A recirculating filtered bath: comments on c(t) = G/(EQ) + [c₀ − G/(EQ)] exp(−EQt/V)

1. On the symbols
c is the number of particles per volume of bath, counted in one fixed size class. V is the bath volume and Q the volume flow through the filter loop. G is the number of particles released into the whole bath per unit time, so G/V is the release per volume. E is the single-pass efficiency: of the particles that reach the filter, the fraction E is captured and the fraction 1 − E returns, with 0 < E ≤ 1. The start value is c(0) = c₀. The steady value G/(EQ) is called the floor and written c∞.

2. On the premises
The tank is well mixed, so the liquid drawn into the loop has the tank's concentration c. V, Q, G and E are constant, and E does not depend on c or Q. The loop holds no volume of its own. The filter is the one sink for particles. Numbers are large enough to be treated as a continuous mean.

3. On the example
A model copper plating bath has V = 200000 cm³ and Q = 400 cm³/s, and starts at c₀ = 1000 particles per cm³. Its source is a copper anode hanging in the tank, with an assumed release G = 20000 particles per s. The loop contains a polypropylene filter with an assumed efficiency E = 0.8. A replacement, also of polypropylene, has an assumed E = 0.99. The materials enter through G and E alone, so the results belong to this model. The bath is required to reach 10 particles per cm³.

4. A WRONG ATTEMPT: its answer is false
Question: does the replacement filter bring the bath to the required concentration, and when?

(a) The filter lets through the fraction 1 − E of the particles that reach it.
(b) Every particle from the anode must pass through the filter sooner or later, so the source burdens the bath with (1 − E)G.
(c) The loop removes EQc per unit time, hence V dc/dt = (1 − E)G − EQc.
(d) The floor is therefore (1 − E)G/(EQ), which vanishes as E → 1.
(e) The old filter gives a floor of 12.5 per cm³, above the requirement. The new one gives 0.505 per cm³, below it.
(f) With the new filter the requirement is met after 2350 s.

Wrong conclusion: a better filter removes the floor, and the replacement solves the problem.

5. The symptom: the captured particles do not add up
At a steady concentration the number of particles in the tank is constant. The anode adds G per unit time and the filter is the one sink, so the filter must capture G per unit time. At the floor of step (d) it captures

EQ · (1 − E)G/(EQ) = (1 − E)G.

For the replacement filter this is 200 particles per s, while the anode releases 20000 per s. The difference, EG, has vanished from the count without being caught.

A second check uses a bath with no particles at t = 0. The filter then receives none and can capture none, so c must start to rise at the rate G/V whatever the filter. Step (c) gives (1 − E)G/V, and for E = 1 it gives no rise at all, although the anode is releasing particles.

6. The faulty line
It is step (b). A particle released in the tank counts towards c from the moment of release. Its later passage through the filter is already contained in the term EQc. Multiplying G by 1 − E as well applies the filter to the same particle twice, the first time before it has left the tank.

The value in step (d) does have a meaning. The liquid in the return line carries (1 − E)c, and with c = G/(EQ) this is (1 − E)G/(EQ). The attempt has computed the concentration behind the filter and called it the concentration of the bath. Behind a perfect filter the return line is free of particles, while the tank is not.

7. The mended derivation
Count the particles in the tank, N = Vc, over a short time dt.

Released by the anode: + G dt
Drawn into the loop: − Qc dt
Returned by the loop: + Q(1 − E)c dt

The sum, divided by dt, is

V dc/dt = G − Qc + (1 − E)Qc = G − EQc.

The efficiency multiplies the flow term and leaves G untouched. Setting dc/dt = 0 gives c∞ = G/(EQ). Let y = c − c∞. Since G = EQc∞, the balance becomes

V dy/dt = −EQy, so y(t) = y(0) exp(−EQt/V).

With y(0) = c₀ − c∞ this is

c(t) = G/(EQ) + [c₀ − G/(EQ)] exp(−EQt/V).

Because E ≤ 1, the floor obeys c∞ ≥ G/Q. A perfect filter reaches this bound and cannot go below it.

8. The size of the error in the copper bath
Floors in particles per cm³:

E = 0.8: correct 62.5, attempt 12.5
E = 0.99: correct 50.5, attempt 0.505
E = 1: correct 50, attempt 0

The attempt's floor is too low by the factor 1/(1 − E), which is 100 for the replacement. The attempt expects the exchange of filters to lower the floor by 96.0 %. The correct reduction is 19.2 %.

The error at any time follows by subtracting the two solutions with equal c₀. Their floors differ by G/(EQ) − (1 − E)G/(EQ) = G/Q, and their exponentials are the same, so

c(correct) − c(attempt) = (G/Q)[1 − exp(−EQt/V)].

The error grows from zero to G/Q, the part of the floor that no filter removes. At the moment when the attempt announces 10 particles per cm³, the bath holds 59.5. The requirement lies below G/Q, so at this flow and release the bath does not reach it at any time, with any filter.

Time t is varied in the plot, which shows c on a logarithmic scale from the correct solution and from the attempt, both for the replacement filter with E = 0.99 and with V = 200000 cm³, Q = 400 cm³/s, G = 20000 particles per s and c₀ = 1000 particles per cm³ held fixed. The attempt's curve falls through the required 10 particles per cm³, while the correct one levels off above it, at the floor of 50.5 particles per cm³.

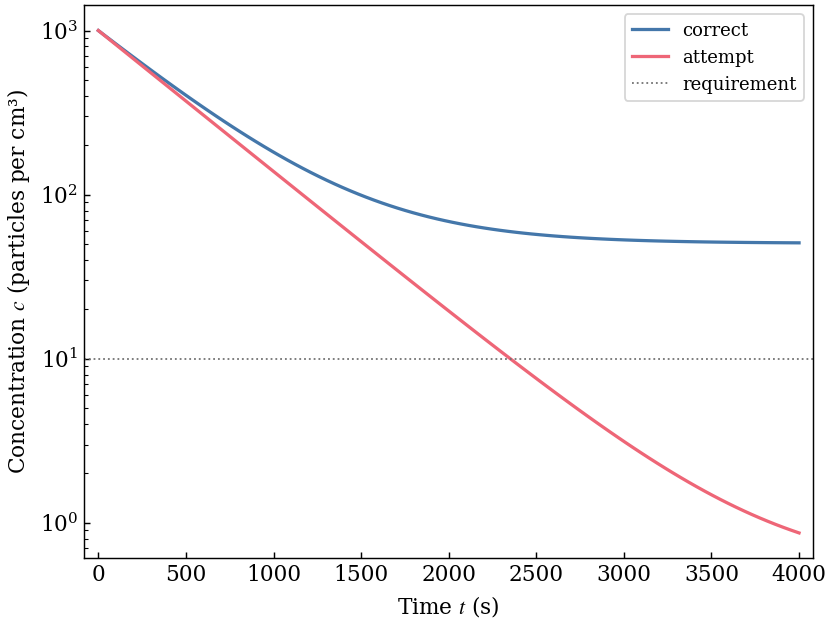

9. On "floor": why a perfect filter leaves one
Follow a single particle. In a well-mixed tank it has the probability (Q/V) dt of being drawn into the loop during dt. Its waiting time is exponentially distributed with mean V/Q. On arrival at the filter it is captured with probability E; otherwise it returns to the tank and waits again. The number of passes up to and including capture is j with probability E(1 − E)^(j−1), and the mean of j is 1/E. With captures independent of waiting times, the mean life in the tank is

(1/E) · (V/Q) = V/(EQ).

By Little's law, the mean number present in a steady state is the rate of arrival times the mean stay. So N = GV/(EQ) and c∞ = G/(EQ), in agreement with the balance.

A perfect filter reduces the mean number of passes to 1. It does not shorten the wait before the first pass. In the example that wait has a mean of 500 s, during which the anode releases 1.00 × 10⁷ particles. Divided by V, this number is the bound G/Q.

10. On "source": its place in the loop matters
Let the tank release G₁, a pump between tank and filter G₂, and the parts behind the filter G₃, each per unit time. Let p be the concentration just before the filter and r that in the return line. In the steady state

Q(c − r) = G₁
Q(p − c) = G₂
Q[r − (1 − E)p] = G₃.

Adding the three lines gives EQp = G₁ + G₂ + G₃. With c = p − G₂/Q it follows that

c∞ = [G₁ + (1 − E)G₂ + G₃]/(EQ).

The factor 1 − E belongs to the pump's particles, because they meet the filter before they first enter the tank. The attempt's floor is thus right for a bath whose sole source is the pump. For an anode in the tank, or for a filter that sheds particles on its clean side, the full release counts.

No volume appears in the three steady equations. A loop with a volume of its own therefore leaves the floor unchanged, provided that a steady state is reached.

11. On "exponential": turnovers
Let n = Qt/V be the number of turnovers, the pumped volume in units of the bath volume. The excess over the floor then shrinks by the factor exp(−En). The tempting alternative (1 − E)ⁿ describes a different procedure.

To see the link, set G = 0. Draw off a portion V/m, filter it, return it and mix. One such step removes the fraction E/m of the particles in the bath. After n turnovers, which are mn steps, the remaining fraction is

(1 − E/m)^(mn).

For m = 1 the whole bath is emptied through the filter each time, and the result is (1 − E)ⁿ. For m → ∞ the draw is continuous, and the limit is exp(−En).

With the replacement filter, three turnovers leave the fraction 0.0513 of the initial excess in continuous operation. Three whole-bath transfers without a source would leave 1.00 × 10⁻⁶ of the particles. Even with E = 1, one continuous turnover leaves the fraction 0.368, since filtered liquid is mixed with unfiltered liquid and part of it is drawn off again.

12. On the time to a target
For a target c* with c∞ < c* < c₀, solving c(t*) = c* gives

t* = [V/(EQ)] ln[(c₀ − c∞)/(c* − c∞)].

The floor must be subtracted in both places. As c* approaches c∞ from above, the denominator tends to zero and t* grows without bound. For c* ≤ c∞ < c₀ there is no finite time.

Take the less strict target c* = 100 particles per cm³, which lies above both floors. The old filter needs 2010 s and the replacement 1490 s. This is what the better filter buys here: a faster approach, together with the modest fall of the floor found in comment 8.

13. On a start below the floor
The solution does not require c₀ > c∞. If c₀ < c∞, the bracket is negative and the concentration rises towards the floor with the same time constant V/(EQ). A bath filled free of particles follows

c(t) = [G/(EQ)] [1 − exp(−EQt/V)].

With the replacement filter the time constant is 505 s, and after that time the initially clean bath holds 31.9 particles per cm³. Filling the tank with cleaner liquid changes the transient and leaves the floor where it was.

14. On Q → 0
The two terms with G/(EQ) diverge separately when the flow is stopped, but their sum is finite. Collect them as

c(t) = c₀ exp(−EQt/V) + [G/(EQ)] [1 − exp(−EQt/V)].

For small Q the last bracket is EQt/V to first order, so the limit is

c(t) = c₀ + Gt/V.

This separates the source from the filter. If G is unchanged by stopping the loop, the slope of c against time, multiplied by V, is G, and E does not enter. In the example a stop of 600 s raises the concentration by 60 particles per cm³. With G known, the floor measured in the running bath gives E = G/(Qc∞).

15. On a second filter: in series or in parallel
Suppose that a second filter with the old efficiency E = 0.8 is available.

In series, at the same flow Q, let it capture the fraction E of what the first one passes. The pair then has the efficiency 1 − (1 − E)² = E(2 − E), and the floor is G/[E(2 − E)Q]. The combined efficiency stays at or below 1, so the bound G/Q still holds.

In parallel, with a second pump that carries its own flow Q, the two loops remove 2EQc per unit time. The floor is G/(2EQ).

In the example the series pair gives 52.1 particles per cm³ and the parallel pair 31.2. The parallel value lies below the single-loop bound G/Q = 50, because the total flow has doubled. Since 2E > E(2 − E) for every E > 0, the parallel arrangement has the lower floor for any efficiency under these premises.

16. On meeting the requirement
The condition c∞ < c* reads G < EQc*. It can be met by raising the flow or by reducing the release. With the replacement filter and c* = 10 particles per cm³, the flow must exceed

G/(Ec*) = 2020 cm³/s,

which is 5.05 times the present flow. At the present flow, the anode's release must instead fall below

EQc* = 3960 particles per s.

With a perfect filter the required flow would still have to exceed G/c* = 2000 cm³/s. The efficiency can at most remove the factor 1/E from the floor; the factor G/Q has to be changed at the source or through the flow.